# Does the lower red line mean a smaller energy error?

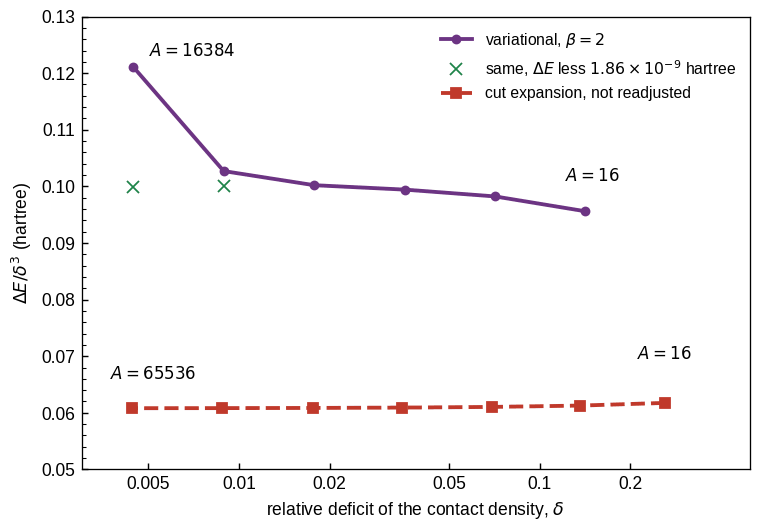

No. The height is the energy error $\Delta E$ divided by $\delta^3$, so a lower point can still have a larger $\Delta E$.

Both curves approximate the hydrogen ground state (fixed point nucleus, no relativity) by Gaussians with largest exponent $A$, in bohr$^{-2}$. Red takes the exact Gaussian expansion of the wavefunction and discards everything above $A$. Purple chooses the coefficients that minimise the energy, with neighbouring exponents in the ratio $\beta=2$. The deficit $\delta$ is the fraction by which the electron density at the nucleus is too low.

Compare the two points marked $A=16$. They sit at different $\delta$, about 0.26 for red and 0.14 for purple. Multiply each height by its own $\delta^3$: you should get about $1.1\times10^{-3}$ hartree for red and $2.6\times10^{-4}$ hartree for purple. At equal $A$, the red error is about four times larger.

**What the flat parts tell you**

They connect an energy, which is averaged over the whole atom, to a density at one point: $\Delta E\approx k\,\delta^3$, where $k$ is the height of the flat part.

The cube comes from the cusp. The exact wavefunction has a finite slope at the nucleus, while every Gaussian is flat there. The tightest Gaussian confines this mismatch to a radius $a\sim A^{-1/2}$.

- The missing height at the nucleus is roughly slope times distance, so $\delta\propto a$.
- The energy error is mostly kinetic, from the square of the slope error. That slope error doesn't shrink, but the volume containing it does, so $\Delta E\propto a^3$.

Now read $k$ from the middle of the purple curve and set $\Delta E=10^{-6}$ hartree. Then $\delta=(10^{-6}/k)^{1/3}$, which is about 2%. An energy good to two parts per million comes with a density at the nucleus that is wrong by two parts per hundred.

Use the $k$ of the right curve, though. Minimising the energy changes the shape of the defect as well as its size, so $\delta$ alone doesn't fix $\Delta E$.

**The rise at the left**

The energy is still improving there. Between the last two purple points $\delta$ halves, so $\delta^3$ falls eightfold, while the height rises by less than a fifth. $\Delta E$ therefore drops nearly sevenfold.

The missing bit is a small error that tighter Gaussians don't remove, due mainly to the gaps between exponents. A separate calculation at $A=2^{20}$ puts it at $1.86\times10^{-9}$ hartree. Subtract that and you get the green crosses: see which height they return to.